Second level of the one-dimensional two-atom crystal, with ultrasoft-type projectors, is done. I moved atom B by $u$ in every cell, diagonalized, subtracted the tangent at $u=0$ and divided by $u^2$. The result should approach $\epsilon^{(2)}$, the coefficient of $u^2$ in the level energy. On the left of panel (c) the black curve runs straight through the dotted line, the value without the overlap term.

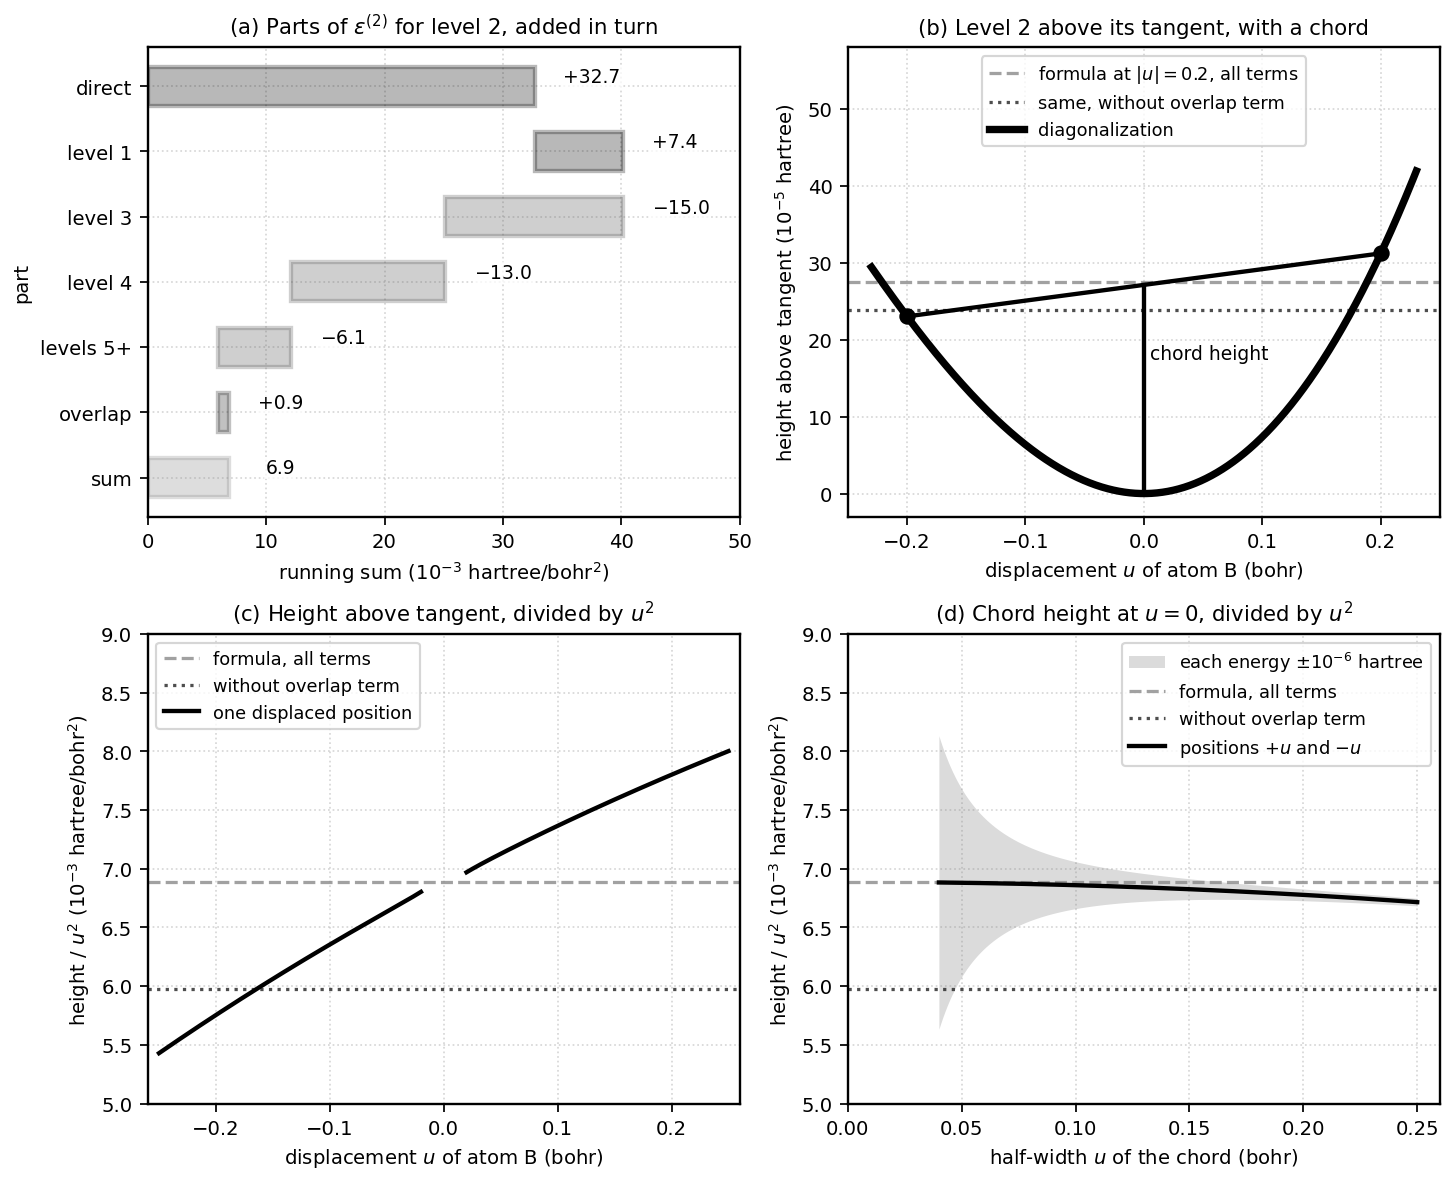

Two explanations for that crossing:

1. The overlap term doesn't belong in $\epsilon^{(2)}$.
2. It belongs, and a $u^3$ term in the energy happens to cancel it at that displacement.

The overlap term is the product of two first-order changes, the level's slope and the change of its norm as B's projectors move. A $u^3$ energy becomes a straight slope in (c), with opposite signs on the two sides, so averaging mirror positions removes it.

Quick sum at $\pm0.2$ bohr, in the units of (c):

$$\tfrac12(5.75+7.8)\approx6.8$$

Look at which horizontal line that lands beside. Explanation 2, then. The slope between the same two points is $(7.8-5.75)/0.4\approx5.1$ per bohr.

**Plan for the repeat.** This model holds the projector strengths in $H$ fixed; a full ultrasoft calculation lets them change as the atom moves. I want the same test there, but assume each energy is good only to $\pm10^{-6}$ hartree. Which displacements would still separate the explanations? I'll use this model's numbers as the guide.

The two candidates differ by the overlap bar in (a), 0.9, so the total error must stay below 0.45.

*One displaced position, slope known exactly.* The cubic term costs $5.1|u|$. Two energies enter, so noise costs up to $0.002/u^2$. The sum is smallest near $|u|=0.09$:

$$5.1\times0.09+\frac{0.002}{0.09^2}\approx0.46+0.25=0.71$$

Too much, and this is the best case. Going closer brings in noise, going further brings in the cubic term. No single displacement can guarantee a decision, however well I choose it.

*Positions $+u$ and $-u$, plus the undisplaced one.* The cubic term is gone, and so is any error in the slope. The worst-case noise is still $0.002/u^2$, the grey band in (d). At $u=0.15$ it is 0.09, and the black line there has sagged below the dashed one by less than 0.1. Total below 0.2: enough.

So one extra diagonalization does what a better choice of $u$ cannot. And the pair should be fairly wide: follow the grey band leftwards in (d) to see where it swallows the dotted line.

**To run:** $u=-0.15,\ 0,\ +0.15$ bohr. In raw energy, the overlap term should raise the chord height by

$$0.9\times10^{-3}\times0.15^2\approx2\times10^{-5}\ \text{hartree},$$

ten times the worst-case error of $2\times10^{-6}$. Recompute both candidate lines for the full calculation first, then see which one the chord picks.